Debye equation for mobile polar groups in a low-permittivity film

Freely turning polar side groups, when dilute, raise the permittivity of a model insulating film in proportion to their number density and to the square of their dipole moment. The derivation below obtains this contribution, separates it from the induced part by its temperature dependence, and corrects the result for thermal expansion. The setting is a fluoropolymer film above its glass transition, with C–F side groups that can turn.

1. Conventions and premises

SI units are used throughout. E is the macroscopic field in the film, P the polarization, ε₀ the vacuum permittivity, k_B the Boltzmann constant and T the absolute temperature. The static relative permittivity k is defined by

P = ε₀(k − 1)E. (1)

The model rests on these premises:

A. There are N polarizable units per volume. Each acquires an induced moment α times the local field at its site, so α has the unit C·m²/V.

B. There are n_d mobile groups per volume. Each carries a rigid point dipole of moment μ that turns freely. All induced polarization, including that of the side groups, is assigned to the N units.

C. The polarizable units form a simple cubic lattice, and the dipoles occupy randomly chosen cell centres. This lattice stands in for the isotropic polymer.

D. The dipoles are dilute: their contribution to P is kept to first order in n_d.

E. The field is weak: the energy of a dipole in the field is small compared with k_B T, and terms beyond first order in the field are dropped.

F. The field varies slowly enough for the dipole orientations to stay in thermal equilibrium.

2. The local field

Draw a sphere around a site, large compared with the lattice spacing but small compared with the distance over which E varies. Matter outside the sphere acts as a continuum. Matter inside is summed dipole by dipole.

Removing the matter inside, with P outside held fixed, leaves a bound charge on the cavity wall. With θ measured from the direction of P, its surface density is −P cos θ. The field of this charge at the centre points along P and has the magnitude

[P/(4πε₀)] · 2π ∫₀^π cos²θ sin θ dθ = P/(3ε₀). (2)

The continuum therefore supplies the Lorentz field

E_L = E + P/(3ε₀). (3)

It remains to find the field of the dipoles inside the sphere. A dipole p at displacement r from the site produces there the field

[3(p·r̂)r̂ − p]/(4πε₀r³), (4)

where r̂ = r/r. Let equal dipoles occupy all positions that cubic symmetry generates from one displacement. Reflections cancel the mixed products of the components of r̂. Permutations of the axes make the averages of the three squared components equal, and since these squares add up to 1, each average is 1/3. The bracket in (4) then averages to p − p = 0. Equal dipoles in cubic surroundings thus give no near field.

3. The mean field at the polarizable units

Units close to a permanent dipole have moments that differ from those farther away, so the result for equal dipoles does not apply to each unit separately. It does apply to the mean over all units.

To form this mean, add the near fields at all polarizable units, and carry out the sum over receiving units first, for one source at a time. Expression (4) is unchanged when r is replaced by −r, so the field of one source summed over its receivers has the same form as the sum in section 2. The receivers surround each source with cubic symmetry, whether the source is a lattice unit or a dipole at a cell centre. Each source therefore contributes zero, whatever its moment. Hence

mean local field at the polarizable units = E_L, (5)

and the induced part of the polarization is NαE_L.

4. The field that turns a dipole

Now take one permanent dipole out of its cell centre. To leading order in n_d, the surrounding lattice units then have equal moments, and their near field at the empty centre vanishes. The field there is E_L.

Put the dipole back. It polarizes its neighbours, and they produce a reaction field at its site. Because the response is linear and the surroundings are cubic, this field is gμ, with a scalar g and the direction of the dipole itself. It exerts no torque, and its energy −gμ²/2 does not depend on orientation. The orientation-dependent energy is therefore

U(θ) = −μE_L cos θ, (6)

where θ is now the angle between the dipole and the field.

The probability that a second permanent dipole lies close enough to alter this energy is proportional to n_d. Its effect on the polarization is of order n_d² and is dropped under premise D.

5. Thermal average of the orientation

Let w = cos θ and u = μE_L/(k_B T). Equal intervals of w correspond to equal solid angles, so the Boltzmann average is

⟨cos θ⟩ = ∫₋₁¹ w exp(uw) dw / ∫₋₁¹ exp(uw) dw. (7)

The denominator is Z = 2 sinh(u)/u. The numerator is dZ/du, so

⟨cos θ⟩ = d(ln Z)/du = coth u − 1/u. (8)

For small u, coth u = 1/u + u/3 + terms of order u³. Premise E therefore gives

⟨cos θ⟩ = u/3 = μE_L/(3k_B T). (9)

Each dipole contributes μ⟨cos θ⟩ along the field, which is μ²E_L/(3k_B T). One factor μ comes from the torque and the other from the moment that is aligned.

6. The Debye equation

Adding the induced and orientational parts gives

P = [Nα + n_dμ²/(3k_B T)]E_L. (10)

Equations (1) and (3) express the Lorentz field through k:

E_L = E[1 + (k − 1)/3] = E(k + 2)/3. (11)

Insert (1) on the left of (10) and (11) on the right, cancel E, and divide by ε₀(k + 2):

(k − 1)/(k + 2) = [Nα + n_dμ²/(3k_B T)]/(3ε₀). (12)

This is the Debye equation. Under the stated premises it holds through first order in n_d.

To see what the polar groups add to k, write y = (k − 1)/(k + 2). Solving for k gives

k = (1 + 2y)/(1 − y), dk/dy = 3/(1 − y)² = (k + 2)²/3. (13)

Let k∞ be the value of k at the same N and α but with n_d = 0. To first order in n_d,

k − k∞ = (k∞ + 2)² n_dμ²/(27ε₀k_B T). (14)

7. Dipole density from the temperature dependence

If N, n_d, α and μ do not change with temperature, (12) makes y a straight line against 1/T. Its slope is

S = n_dμ²/(9ε₀k_B), (15)

and its intercept is Nα/(3ε₀). The slope fixes the product n_dμ². To obtain n_d, the moment μ must be known separately.

A film that expands has falling number densities. Let v(T) be its volume divided by its volume at a reference temperature T₁. With a fixed number of units and groups, and with α and μ constant, both densities vary as 1/v. Multiplying (12) by v restores a straight line:

v y = A + S/T. (16)

Here A = Nα/(3ε₀) and S are taken with the densities at T₁. Two readings, at T₁ and T₂, give

S = (y₁ − v₂y₂)/(1/T₁ − 1/T₂), n_d = 9ε₀k_B S/μ². (17)

If expansion is ignored, v₂ is replaced by 1. The slope then comes out too large by

(v₂ − 1)y₂/(1/T₁ − 1/T₂), (18)

which is positive when T₂ > T₁ and the film expands on heating. The fall in both number densities is then mistaken for a loss of dipole alignment.

8. Numerical illustration

Consider a model fluoropolymer film that is above its glass transition at both T₁ = 400 K and T₂ = 460 K. Made-up readings of its static permittivity, already corrected for changes in capacitor geometry, are k₁ = 1.974 and k₂ = 1.919. The mobile C–F group has an assumed moment μ = 1.4 D (debye), which is 4.67 × 10⁻³⁰ C·m. The volume follows v = 1 + b(T − T₁), with an assumed coefficient b = 0.0006 K⁻¹. The applied field is 10 V/µm.

Step 1. The readings convert to

y₁ = (k₁ − 1)/(k₁ + 2) = 0.24509,
y₂ = (k₂ − 1)/(k₂ + 2) = 0.23450.

Step 2. The volume ratio is v₂ = 1.036, so v₂y₂ = 0.24294.

Step 3. Equation (17) gives the slope S = 6.60 K and the density of mobile groups at T₁:

n_d = 3.33 × 10²⁰ cm⁻³.

Step 4. With v₂ replaced by 1, the same readings would give 1.64 × 10²¹ cm⁻³, which is 4.9 times the corrected density. In this model, expansion accounts for more than half of the uncorrected slope.

The expansion coefficient b is varied in the plot of the inferred density n_d, with the readings k₁ = 1.974 at 400 K and k₂ = 1.919 at 460 K and the moment μ = 1.4 D held fixed. The density falls along a straight line from the uncorrected 1.64 × 10²¹ cm⁻³ at b = 0 to 3.33 × 10²⁰ cm⁻³ at the assumed b, marked by the vertical line.

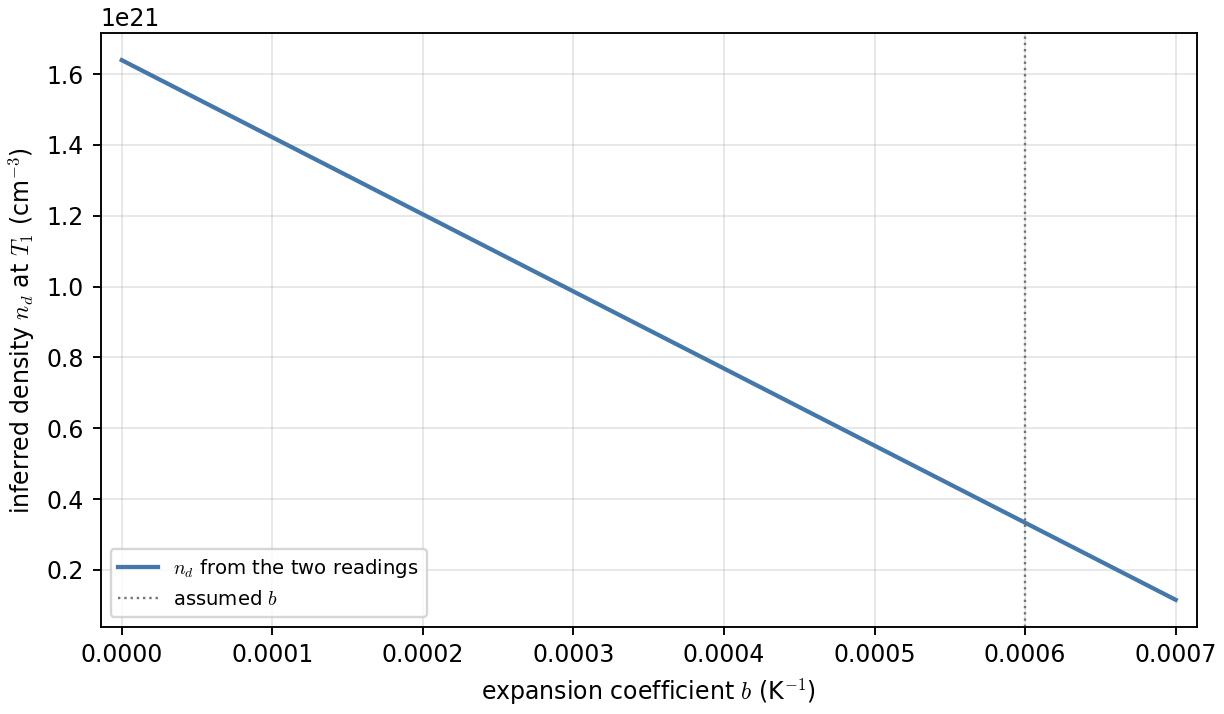

Step 5. The intercept A = y₁ − S/T₁ = 0.2286 corresponds to k∞ = 1.889 at T₁. The mobile groups therefore add k₁ − k∞ = 0.0850 to the permittivity. The first-order formula (14) gives 0.0832, which agrees within 5 percent.

Step 6. The weak-field premise can be checked with (11): u = μE(k₁ + 2)/(3k_B T₁) = 0.011. At this u, the linear form (9) differs from the full average (8) by less than one part in 10,000.

Step 7. For diluteness, compare the bare dipole–dipole energy scale at the spacing n_d^(−1/3) with the thermal energy. The ratio is n_dμ²/(4πε₀k_B T₁) = 0.012, which is below one twentieth.

Step 8. The density depends on a small difference between y₁ and v₂y₂, so it is sensitive to the readings. By (13), a change δk in k₁ alone changes y₁ by 3δk/(k₁ + 2)². For δk = 0.001, the inferred n_d changes by 8.8 percent.

The model film thus contains 3.33 × 10²⁰ mobile C–F groups per cm³ at 400 K, and they raise its permittivity from 1.889 to 1.974.